# Two-pressure design for a saturating alumina growth law

## Problem

Alumina is deposited from trimethylaluminium (TMA) and water at a fixed temperature. Water is in excess, and its partial pressure is the same in all runs. The TMA partial pressure $P$ at the wafer is set without error, run by run, anywhere in $0\le P\le P_{\max}$. Each run gives one reading of the growth rate $R$. The errors of the readings are independent and Gaussian, with zero mean and a known standard deviation $\sigma$ that is the same at every pressure.

**(a)** Derive the growth law of a surface with one kind of site, and find the information matrix for its two parameters.

**(b)** For two runs, find the pressures that maximise the determinant of this matrix.

**(c)** Solve the two-run experiment for the parameters and give their covariance.

**(d)** Prove the general statement for $N$ runs, with any number of different pressures allowed.

**(e)** Evaluate the results for a model system and compare them with other pressure series.

**(f)** Find the loss caused by planning with a wrong half-saturation pressure.

## Solution

### (a) Growth law and information matrix

The model has one kind of site, of which a fraction $\theta$ holds adsorbed TMA. Per site, adsorption proceeds at the rate $k_aP(1-\theta)$, desorption at $k_d\theta$, and reaction with water at $k_r\theta$. The reaction adds solid and frees the site, and the fixed water pressure is contained in $k_r$. The steady state requires

$$k_aP(1-\theta)=(k_d+k_r)\,\theta .$$

If one reaction at every site adds a thickness $b$, the growth rate is $R=bk_r\theta$, so that

$$R=R_m\theta,\qquad \theta=\frac{P}{P+P_h},\qquad R_m=bk_r,\qquad P_h=\frac{k_d+k_r}{k_a}. \tag{1}$$

The unknown parameters are the saturated rate $R_m$ and the half-saturation pressure $P_h$. Both are positive and are taken in this order in all vectors and matrices. The coverage rises monotonically with pressure, with the inverse $P=P_h\theta/(1-\theta)$. Choosing a pressure is therefore equivalent to choosing a coverage in

$$0\le\theta\le\theta_m,\qquad \theta_m=\frac{P_{\max}}{P_{\max}+P_h}.$$

The derivatives of the rate with respect to the parameters, at fixed pressure, are $P/(P+P_h)$ and $-R_mP/(P+P_h)^2$. In terms of the coverage they form the row vector

$$g(\theta)=\left(\frac{\partial R}{\partial R_m},\ \frac{\partial R}{\partial P_h}\right)=\left(\theta,\ -\frac{R_m}{P_h}\,\theta(1-\theta)\right). \tag{2}$$

For readings $R_i$ at pressures $P_i$, the negative logarithm of the likelihood is $\sum_i[R_i-R(P_i)]^2/(2\sigma^2)$ plus a constant. The information matrix $M$ is the expectation value of its matrix of second derivatives with respect to the parameters. The terms proportional to a residual $R_i-R(P_i)$ average to zero, which leaves

$$M=\frac{1}{\sigma^2}\sum_{i=1}^{N}g(\theta_i)^{\mathsf T}g(\theta_i). \tag{3}$$

When the growth law is linearised about the true parameters, the least-squares estimates have the covariance matrix $M^{-1}$. All variances below refer to this linearised law. The parameter deviations $\delta$ that satisfy $\delta^{\mathsf T}M\delta\le1$ fill an error ellipse of area

$$S=\frac{\pi}{\sqrt{\det M}},$$

so the largest determinant gives the smallest ellipse.

### (b) The smallest design: two runs

A single run gives a matrix of rank one at most, and hence $\det M=0$. Two runs are the fewest that can fix both parameters. Label them so that $\theta_1\le\theta_2$, and let $J$ be the square matrix with the rows $g(\theta_1)$ and $g(\theta_2)$. Then $M=J^{\mathsf T}J/\sigma^2$ and $\det M=(\det J)^2/\sigma^4$, where

$$\det J=\frac{R_m}{P_h}\,\theta_1\theta_2\,[(1-\theta_1)-(1-\theta_2)]=\frac{R_m}{P_h}\,\theta_1\theta_2(\theta_2-\theta_1). \tag{4}$$

This expression is non-negative. It vanishes when a run is made at zero pressure or when the two pressures coincide.

**Upper pressure.** For $0<\theta_1\le\theta_2$, the derivative of $\theta_1\theta_2(\theta_2-\theta_1)$ with respect to $\theta_2$ is $\theta_1(2\theta_2-\theta_1)$, which is positive. The upper run therefore belongs at the limit, $\theta_2=\theta_m$, that is at $P_{\max}$.

**Lower pressure.** The factor that still depends on $\theta_1$ is

$$\theta_1(\theta_m-\theta_1)=\frac{\theta_m^2}{4}-\left(\theta_1-\frac{\theta_m}{2}\right)^2,$$

which is largest at $\theta_1=\theta_m/2$. Converting this coverage to a pressure gives

$$\boxed{P_*=P_h\,\frac{\theta_m/2}{1-\theta_m/2}=\frac{P_hP_{\max}}{2P_h+P_{\max}},\qquad R(P_*)=\tfrac12R(P_{\max}).} \tag{5}$$

The relation between the rates follows because $R$ is proportional to $\theta$. With $J_*$ denoting the matrix $J$ of this design,

$$\det J_*=\frac{R_m\theta_m^3}{4P_h},\qquad \det M=\frac{R_m^2\theta_m^6}{16\,\sigma^4P_h^2}. \tag{6}$$

Equation (5) can be written as $1/P_*=1/P_h+2/P_{\max}$, so $P_*$ lies below both $P_h$ and $P_{\max}/2$. It tends to $P_h$ as $P_{\max}/P_h\to\infty$, and the ratio $P_*/P_{\max}$ tends to $1/2$ as $P_{\max}/P_h\to0$. Neither $R_m$ nor $\sigma$ enters the choice of pressures.

### (c) Estimates and covariance for two runs

Each reading gives one equation that is linear in the parameters, $R_mP_i-P_hR_i=R_iP_i$. The solution of the pair is

$$\hat R_m=\frac{R_1R_2(P_2-P_1)}{R_1P_2-R_2P_1},\qquad \hat P_h=\frac{P_1P_2(R_2-R_1)}{R_1P_2-R_2P_1}. \tag{7}$$

For positive readings with $1<R_2/R_1<P_2/P_1$, both estimates are positive. The fitted curve then passes through both readings, so (7) is the least-squares solution.

In the linearised law, reading errors $\varepsilon=(\varepsilon_1,\varepsilon_2)^{\mathsf T}$ at $P_*$ and $P_{\max}$ shift the estimates by $J_*^{-1}\varepsilon$. Inverting the matrix gives

$$\delta R_m=\frac{-4(1-\theta_m)\,\varepsilon_1+(2-\theta_m)\,\varepsilon_2}{\theta_m^2},\qquad \delta P_h=\frac{P_h}{R_m}\,\frac{-4\varepsilon_1+2\varepsilon_2}{\theta_m^2}.$$

The two errors are independent and each has the variance $\sigma^2$. Hence

$$\operatorname{var}\hat R_m=\frac{\sigma^2\,(20-36\theta_m+17\theta_m^2)}{\theta_m^4},\qquad \operatorname{var}\hat P_h=\frac{20\,\sigma^2P_h^2}{R_m^2\theta_m^4}, \tag{8}$$

$$\operatorname{cov}(\hat R_m,\hat P_h)=\frac{\sigma^2P_h}{R_m}\,\frac{20-18\theta_m}{\theta_m^4}. \tag{9}$$

Since $\theta_m<1$, the covariance is positive: an overestimate of the saturated rate goes, on average, with an overestimate of the half-saturation pressure.

### (d) The general statement for $N$ runs

Introduce the reduced coverage $u=\theta/\theta_m=R(P)/R(P_{\max})$, which lies between 0 and 1. Both components of (2) are linear combinations of $u$ and $u^2$. The same two-dimensional space of functions is spanned by

$$\ell_1(u)=4u(1-u),\qquad \ell_2(u)=u(2u-1).$$

The row vector $\ell=(\ell_1,\ell_2)$ equals $(1,0)$ at $u=1/2$ and $(0,1)$ at $u=1$. The sensitivity at any pressure is therefore a combination of the two sensitivities of the two-run optimum:

$$g(\theta)=\ell_1\,g(\theta_m/2)+\ell_2\,g(\theta_m)=\ell\,J_* .$$

Inserting this in (3) gives, for any set of $N$ pressures,

$$M=\frac{J_*^{\mathsf T}AJ_*}{\sigma^2},\qquad A=\sum_{i=1}^N\ell(u_i)^{\mathsf T}\ell(u_i),\qquad \det M=\frac{(\det J_*)^2}{\sigma^4}\,\det A. \tag{10}$$

The task is now to maximise $\det A$, which takes two inequalities.

**First inequality.** The matrix $A$ is symmetric, so

$$\left(\frac{\operatorname{tr}A}{2}\right)^2-\det A=\left(\frac{A_{11}-A_{22}}{2}\right)^2+A_{12}^2\ge0. \tag{11}$$

**Second inequality.** Each run adds $\ell_1^2+\ell_2^2$ to the trace. Expanding and factorising gives

$$1-\ell_1^2-\ell_2^2=1-17u^2+36u^3-20u^4=(1-u)(2u-1)^2(1+5u). \tag{12}$$

On $0\le u\le1$ the right side is non-negative, and its zeros there are $u=1/2$ and $u=1$. Thus $0\le\operatorname{tr}A\le N$, and (11) gives $\det A\le N^2/4$. With (6) and (10),

$$\boxed{\det M\le D_*=\frac{N^2R_m^2\theta_m^6}{64\,\sigma^4P_h^2}.} \tag{13}$$

**Equality.** To reach $\operatorname{tr}A=N$, every run must lie at a zero of (12), that is at $P_*$ or at $P_{\max}$. With $n_1$ runs at $P_*$ and $n_2$ at $P_{\max}$, the matrix is $A=\operatorname{diag}(n_1,n_2)$. Equality in (11) then requires $n_1=n_2=N/2$.

For even $N$, the determinant is therefore largest when half the runs are made at $P_{\max}$ and half at $P_*$, and every other design gives less. For odd $N$ the bound cannot be reached. The split into $(N-1)/2$ and $(N+1)/2$ runs gives $\det A=(N^2-1)/4$, which is the fraction $1-1/N^2$ of the bound.

**Comparison with two runs.** At $N=2$ the bound (13) equals the determinant (6). For larger even $N$, the optimum is the two-run experiment repeated $N/2$ times. Its information matrix is $N/2$ times that of part (b), and the variances and covariance in (8) and (9) are multiplied by $2/N$. Its error ellipse has the area

$$S_*=\frac{8\pi\sigma^2P_h}{NR_m\theta_m^3}. \tag{14}$$

The fitted rate at any pressure has the variance $gM^{-1}g^{\mathsf T}=(2\sigma^2/N)(\ell_1^2+\ell_2^2)$. By (12), this is at most $2\sigma^2/N$ throughout the allowed range, and it reaches that value at the two design pressures.

### (e) Numbers

Take a model system with the assumed parameters $R_m$ = 0.5 nm/s, $P_h$ = 5 Pa and $\sigma$ = 0.005 nm/s. The pressure limit is given as $P_{\max}$ = 20 Pa. All values below belong to this model.

The largest coverage is $\theta_m$ = 0.800. Equation (5) puts the lower run at $P_*$ = 3.33 Pa. The rates at the two design pressures are 0.200 nm/s and 0.400 nm/s. Equations (8), (9) and (14) give the following results.

| Quantity | Two runs | Eight runs, four at each pressure |
|---|---|---|
| Standard deviation of $\hat R_m$ (nm/s) | 0.0113 | 0.00563 |
| Standard deviation of $\hat P_h$ (Pa) | 0.349 | 0.175 |
| Correlation coefficient | 0.868 | 0.868 |
| Ellipse area (Pa nm/s) | 0.00614 | 0.00153 |

As an example of (7), take the made-up readings 0.203 nm/s at $P_*$ and 0.397 nm/s at $P_{\max}$. They give $\hat R_m$ = 0.491 nm/s and $\hat P_h$ = 4.73 Pa. Each estimate lies within one two-run standard deviation of the assumed value.

To compare designs with the same number of runs, define the efficiency

$$E=\sqrt{\frac{\det M}{D_*}}=\frac{S_*}{S}=\frac{2\sqrt{\det A}}{N}. \tag{15}$$

For $n_1$ runs at $P_*$ and $n_2$ at $P_{\max}$, this is $2\sqrt{n_1n_2}/N$. For half the runs at $P_{\max}$ and half at a reduced coverage $u_1$, the determinant of $A$ is $(N/2)^2\ell_1(u_1)^2$, so that

$$E=4u_1(1-u_1)=1-(2u_1-1)^2. \tag{16}$$

For series with more pressures, $A$ is summed as in (10). With eight runs the results are:

| Design | $E$ | $S/S_*$ |
|---|---|---|
| Four at $P_*$, four at $P_{\max}$ | 1 | 1 |
| Two at $P_*$, six at $P_{\max}$ | 0.866 | 1.15 |
| Equal steps, $P=iP_{\max}/8$ with $i=1,\dots,8$ | 0.734 | 1.36 |
| Four at $P_{\max}/2$, four at $P_{\max}$ | 0.556 | 1.80 |
| Successive halving, $P=P_{\max}/2^i$ with $i=0,\dots,7$ | 0.505 | 1.98 |

All four alternatives have $E<1$, as (13) requires. In the design that uses $P_{\max}/2$, the lower run has $u_1$ = 0.833 in place of $1/2$. Halving the pressure instead of the rate thus enlarges the ellipse by a factor of 1.80.

How precisely must the lower pressure be chosen? The plot shows the efficiency (16) against the lower pressure $P_1$, with half the runs held at $P_{\max}$ = 20 Pa and with $P_h$ = 5 Pa. It rises steeply to 1 at $P_*$ = 3.33 Pa and falls more slowly to zero at $P_{\max}$, so that any $P_1$ between about 1.2 Pa and 7.7 Pa does better than eight equal steps.

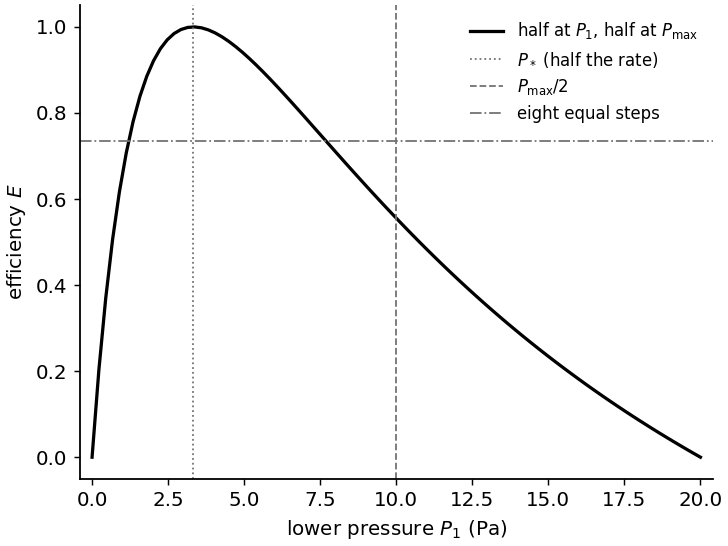

### (f) Planning with a wrong half-saturation pressure

The design (5) is locally optimal: it depends on $P_h$, which is one of the unknowns. Suppose that the runs are planned with the guess $\lambda P_h$, where $\lambda>0$. The lower pressure and its true reduced coverage are then

$$P_1=\frac{\lambda P_hP_{\max}}{2\lambda P_h+P_{\max}},\qquad u_1=\frac{\lambda(P_{\max}+P_h)}{(\lambda+1)P_{\max}+2\lambda P_h}.$$

The upper pressure remains $P_{\max}$, so (16) applies and gives

$$E=1-\left[\frac{(\lambda-1)P_{\max}}{(\lambda+1)P_{\max}+2\lambda P_h}\right]^2. \tag{17}$$

The loss $1-E$ is of second order in $\lambda-1$. In the model of part (e), a guess that is twice the true value puts the lower run at 5 Pa and gives $E$ = 0.938. A guess that is half the true value puts it at 2 Pa and gives $E$ = 0.918. Both designs have a higher efficiency than any of the four alternatives in part (e).